# Phase error from scanning a non-integer number of fringes

**The statement.** An alignment signal with period $P$ and contrast $V$ is correlated with a complex reference of the same period over a length $L=(M+f)P$. Here $M\ge1$ is an integer and $0\le f<1$. If the mean is left in the signal, it contributes to the position reading an error whose size, to leading order in $P/L$, is at most

$$B=\frac{P^2\,|\sin\pi f|}{\pi^2VL}.$$

The finite window also admits a second contribution, from the fringe itself. The leading-order total is at most $B\,G(V|\cos\pi f|)$, with $G\ge1$ given in comment 8, and for every $f$ it is at most $P^2/(\pi^2VL)$.

The comments below take the statement phrase by phrase and supply its steps.

## Premises

**1. "An alignment signal with period $P$ and contrast $V$."** The signal is a single harmonic on a constant mean $A>0$:

$$I(x)=A\left[1+V\cos k(x-x_0)\right],\qquad k=\frac{2\pi}{P},\qquad 0<V\le1. \tag{1}$$

The coordinate $x$ is the scan position, and $P$ is the period of the signal in that coordinate. The extremes of (1) are $A(1+V)$ and $A(1-V)$, so $V=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$, and full contrast means $V=1$. The position to be found is $x_0$, a maximum of the signal. Noise, higher harmonics, drift of $A$ and errors in $P$ are excluded by premise, so each error found below comes from the window.

**2. "Is correlated over a length $L$."** The window has uniform weight. With the origin at its centre, the correlation is

$$C=\int_{-L/2}^{L/2}I(x)\,e^{-ikx}\,dx. \tag{2}$$

The reading is defined by

$$\hat\varphi=-\arg C,\qquad \hat x=\frac{P}{2\pi}\hat\varphi. \tag{3}$$

The true phase is $\varphi=kx_0$. A phase fixes a position up to whole periods. The whole-period count is taken as known, so $\hat\varphi$ is the branch nearest to $\varphi$. The position error is $e=\hat x-x_0$; it is positive when the reading lies too far along $+x$.

**3. Why the origin may sit at the window centre.** Suppose the centre lies at $x_c$ in some other coordinate. Writing $x=x_c+\xi$ in the correlation gives

$$\int I\,e^{-ikx}dx=e^{-ikx_c}\int_{-L/2}^{L/2}I(x_c+\xi)\,e^{-ik\xi}d\xi .$$

The prefactor adds $x_c$ to the reading. The true position also gains $x_c$, so their difference $e$ is unchanged. In such a coordinate the phase that enters the error is $\varphi=k(x_0-x_c)$: the offset of the fringe from the window centre.

## The correlation in full

**4. "If the mean is left in the signal."** Write the cosine in (1) as two exponentials and multiply by $e^{-ikx}$:

$$I\,e^{-ikx}=A\left[e^{-ikx}+\frac V2e^{-i\varphi}+\frac V2e^{i\varphi}e^{-2ikx}\right]. \tag{4}$$

The first term comes from the mean. The second is constant and carries the wanted phase. The third is the other half of the cosine, called the image term here.

Let $N=L/P=M+f$ and define

$$s=\frac{\sin\pi N}{\pi N},\qquad c=\cos\pi N. \tag{5}$$

Since $kL/2=\pi N$, the two oscillating integrals are

$$\int_{-L/2}^{L/2}e^{-ikx}dx=\frac{2\sin(kL/2)}{k}=Ls,$$

$$\int_{-L/2}^{L/2}e^{-2ikx}dx=\frac{\sin kL}{k}=L\,\frac{\sin2\pi N}{2\pi N}=Lsc.$$

The last equality uses $\sin2\pi N=2\sin\pi N\cos\pi N$. Collecting the terms and taking out the wanted one gives

$$C=\frac{AVL}{2}\,e^{-i\varphi}\,(1+\varepsilon),\qquad
\varepsilon=\frac{2s}{V}e^{i\varphi}+sc\,e^{2i\varphi}. \tag{6}$$

No approximation has been made. The mean level $A$ has become a common positive factor, so it drops out of the phase. What remains of the mean is its ratio to the fringe amplitude, which is the origin of the factor $1/V$.

**5. Where the fraction $f$ enters.** Because $M$ is an integer,

$$\sin\pi N=(-1)^M\sin\pi f,\qquad \cos\pi N=(-1)^M\cos\pi f .$$

For $f=0$ this gives $s=0$, hence $\varepsilon=0$ and $\hat\varphi=\varphi$. A whole number of fringes therefore gives the correct phase with the mean left in. For $f\neq0$ the mean's integral covers a partial period that nothing cancels.

## From the complex ratio to the phase

**6. "To leading order in $P/L$."** From (3) and (6),

$$\hat\varphi-\varphi=-\arg(1+\varepsilon). \tag{7}$$

For $|\varepsilon|<1$ the number $1+\varepsilon$ has a positive real part. Its principal argument therefore lies between $-\pi/2$ and $\pi/2$, which is the branch chosen in comment 2. The logarithmic series then applies:

$$\arg(1+\varepsilon)=\operatorname{Im}\ln(1+\varepsilon)=\operatorname{Im}\left(\varepsilon-\frac{\varepsilon^2}{2}+\frac{\varepsilon^3}{3}-\dots\right).$$

Dropping all terms after the first changes the phase by no more than

$$\sum_{n\ge2}\frac{|\varepsilon|^n}{n}\le\frac12\sum_{n\ge2}|\varepsilon|^n=\frac{|\varepsilon|^2}{2(1-|\varepsilon|)}. \tag{8}$$

The triangle inequality in (6), with $|c|\le1$ and $V\le1$, gives $|\varepsilon|\le3|s|/V$. Also $|s|\le1/(\pi N)=P/(\pi L)$. At fixed $V$ and $f$, the first-order phase is thus of order $P/L$ and the remainder of order $(P/L)^2$. A sufficient condition for the expansion is $3P/(\pi VL)<1$.

Taking the imaginary part of $\varepsilon$, and using $\sin2\varphi=2\sin\varphi\cos\varphi$,

$$\hat\varphi-\varphi\simeq-\frac{2s}{V}\sin\varphi-sc\sin2\varphi
=-\frac{2s}{V}\sin\varphi\,\left(1+Vc\cos\varphi\right). \tag{9}$$

Multiply by $P/2\pi$ and insert $s=P\sin(\pi N)/(\pi L)$. The leading-order position error is

$$e_1=-\frac{P^2\sin\pi N}{\pi^2VL}\,\sin\varphi\,\left(1+V\cos\pi N\cos\varphi\right). \tag{10}$$

**7. "It contributes an error whose size is at most $B$."** The mean's share of (10) is the part that comes from the first term of $\varepsilon$:

$$e_{\text{mean}}=-\frac{P^2\sin\pi N}{\pi^2VL}\sin\varphi,\qquad |e_{\text{mean}}|\le\frac{P^2|\sin\pi f|}{\pi^2VL}=B. \tag{11}$$

Equality holds at $\varphi=\pm\pi/2$, where the fringe maximum sits a quarter period from the window centre. The geometry explains this. The mean adds a real number to $C$. A real addition turns the vector $e^{-i\varphi}$ most strongly, to first order, when that vector is imaginary; it does not turn it when the vector is real.

The sign follows in the same way. If $\sin\pi N>0$, the addition is positive and pulls a small positive phase towards zero, so the reading falls short.

The error depends on $\varphi$, so it is not a fixed offset that calibration at one position could subtract. Moving the fringe by half a period relative to the window changes $\varphi$ by $\pi$ and reverses the sign of $e_{\text{mean}}$. The difference between two such readings can therefore contain up to $2B$ from the mean.

## The second contribution

**8. "The leading-order total is at most $B\,G$."** The image term in (10) has the same order in $P/L$ as the mean's term, so a bound on the total has to include it. Set $w=V|\cos\pi f|$, which lies between 0 and 1. The quantity to maximise over $\varphi$ is $|\sin\varphi(1\pm w\cos\varphi)|$. Replacing $\varphi$ by $\pi-\varphi$ exchanges the two signs, and replacing $\varphi$ by $-\varphi$ leaves the absolute value unchanged. It is therefore enough to take

$$g(\varphi)=\sin\varphi\,(1+w\cos\varphi),\qquad 0\le\varphi\le\pi .$$

This function is non-negative and vanishes at both ends. With $u=\cos\varphi$, its derivative is

$$g'(\varphi)=\cos\varphi+w\cos2\varphi=2wu^2+u-w .$$

The polynomial on the right equals $w-1\le0$ at $u=-1$ and $w+1>0$ at $u=1$. It is linear or convex, so it has one root between these ends:

$$u_*=\frac{2w}{1+\sqrt{1+8w^2}} .$$

That root gives the maximum,

$$G(w)=\sqrt{1-u_*^2}\,\left(1+wu_*\right),\qquad |e_1|\le B\,G(V|\cos\pi f|). \tag{12}$$

Since $g(\pi/2)=1$, it follows that $G(w)\ge1$. For $w=0$ the root is $u_*=0$ and $G=1$. For $w>0$ the slope $g'(\pi/2)=-w$ is not zero, so the maximum exceeds 1. Hence $B$ alone bounds the leading-order total when $f=1/2$, and also trivially when $f=0$, where both sides vanish. For other fractions the factor $G$ is needed.

**9. "For every $f$ it is at most $P^2/(\pi^2VL)$."** Let $a=\pi N$. The factor to bound in (10) is

$$Q_V=\sin a\sin\varphi\,(1+V\cos a\cos\varphi).$$

First take $V=1$. With $p=\cos(a-\varphi)$ and $q=\cos(a+\varphi)$, the addition theorems give $p-q=2\sin a\sin\varphi$ and $p+q=2\cos a\cos\varphi$. Therefore

$$Q_1=\frac{p-q}{2}+\frac{p^2-q^2}{4}=H(p)-H(q),\qquad H(t)=\frac t2+\frac{t^2}{4}. \tag{13}$$

On $-1\le t\le1$ the derivative $H'(t)=(1+t)/2$ is non-negative. The difference in (13) thus lies between $-[H(1)-H(-1)]$ and $H(1)-H(-1)$, and

$$H(1)-H(-1)=\frac34+\frac14=1 .$$

So $|Q_1|\le1$. For $V=0$ the factor is $\sin a\sin\varphi$, which also has size at most 1. Since $Q_V$ is linear in $V$, its value for $0<V<1$ lies between these two values, and $|Q_V|\le1$ again. This proves

$$|e_1|\le\frac{P^2}{\pi^2VL}\quad\text{for every } f \text{ and } \varphi. \tag{14}$$

The bound is reached at $f=1/2$, $\varphi=\pm\pi/2$. The extra factor $G$ in (12) is thus offset by the smaller $|\sin\pi f|$ that accompanies it.

The fraction $f$ runs from 0 to 1 in the plot, which shows the bounds $B$ and $BG$ in units of $P^2/(\pi^2VL)$ at fixed contrast $V=$ 1. The image term raises the bound on either side of $f=1/2$, but the total stays below the common limit and touches it only at $f=1/2$, where the two curves meet.

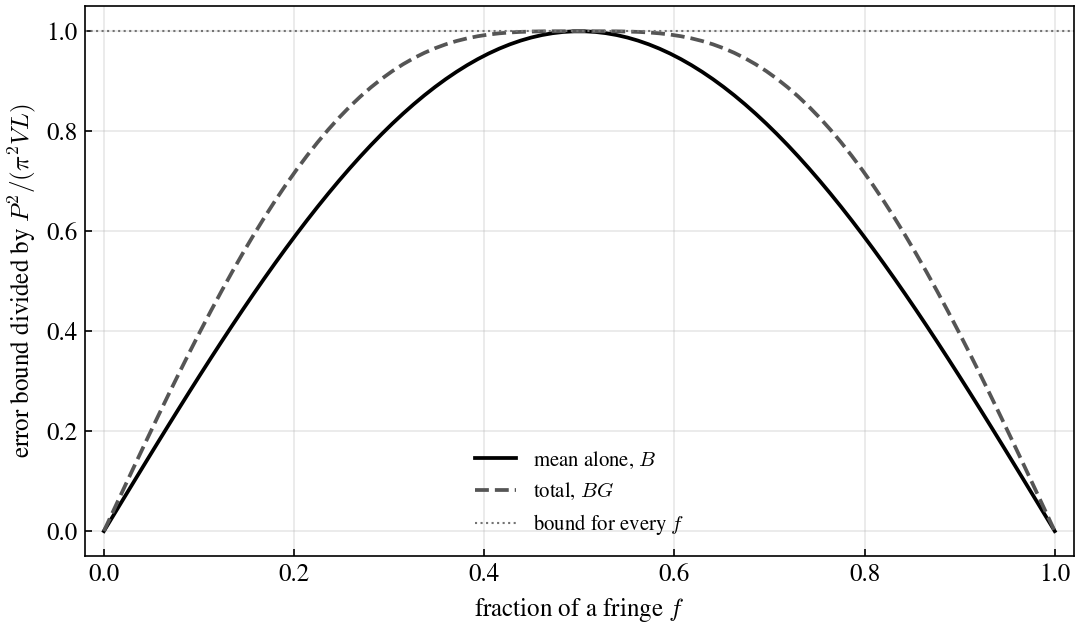

## What removing the mean changes

**10. Subtracting the true mean.** If $A$ is known and subtracted, the first term of (4) disappears and $\varepsilon=sc\,e^{2i\varphi}$ remains. The leading-order error is then

$$e_{\text{image}}=-\frac{P}{2\pi}\,sc\sin2\varphi,\qquad |e_{\text{image}}|\le\frac{P^2|\sin2\pi f|}{4\pi^2L}. \tag{15}$$

This bound does not contain $V$: the image term and the wanted term are halves of the same cosine, so their ratio is independent of contrast. It vanishes at $f=1/2$ as well as at $f=0$.

**11. Subtracting the average over the window.** The average of (1) over the window is not $A$ when $f\ne0$, because the partial fringe contributes to it:

$$\bar I=\frac1L\int_{-L/2}^{L/2}I\,dx=A\,(1+Vs\cos\varphi). \tag{16}$$

Subtracting $\bar I$ leaves a residual mean $-AVs\cos\varphi$. In (6) the mean $A$ produced the term $(2s/V)e^{i\varphi}$, so by linearity the residual produces

$$-Vs\cos\varphi\cdot\frac{2s}{V}e^{i\varphi}=-2s^2\cos\varphi\,e^{i\varphi}.$$

This is of second order in $s$. Subtraction of the window average therefore removes the mean's error at leading order, and the leading-order error is again (15).

## A bound without expansion at half a fringe

**12. The case $f=1/2$.** Here $c=0$, so the image term vanishes identically and (6) reduces to

$$1+\varepsilon=1\pm\rho\,e^{i\varphi},\qquad \rho=\frac{2|s|}{V}=\frac{2P}{\pi VL}, \tag{17}$$

with the plus sign for even $M$ and the minus sign for odd $M$. As $\varphi$ varies, this number runs over a circle of radius $\rho$ about the point 1. For $\rho<1$ the origin lies outside the circle, and the largest argument belongs to the tangent from the origin. The tangent, the radius to its contact point and the unit distance to the centre form a right triangle, so the largest argument has sine $\rho$. Hence

$$|e|\le\frac{P}{2\pi}\arcsin\frac{2P}{\pi VL}\qquad(f=1/2,\ \rho<1). \tag{18}$$

For even $M$, contact occurs at $\cos\varphi=-\rho$. Replacing the arcsine by its argument returns $P^2/(\pi^2VL)$, in agreement with (11) at $f=1/2$.

## Numerical illustration

**13. A period of 8 µm scanned over 100 µm at full contrast, $V=1$.** The window holds $N=L/P=$ 12.5 fringes, so $M=$ 12 and $f=$ 0.5. The image term vanishes, and the bound on the mean's error is also the bound on the total:

$$B=\frac{P^2}{\pi^2L}.$$

Its value is 64.85 nm. The corresponding phase is $\rho=$ 0.0509 rad.

The bound (18), which uses no expansion, gives 64.87 nm. It exceeds the leading-order value by 0.028 nm. Since $M$ is even, it is reached when the fringe maximum lies $x_0=(P/2\pi)\arccos(-\rho)=$ 2.065 µm from the window centre; the correlation then reads 2.000 µm.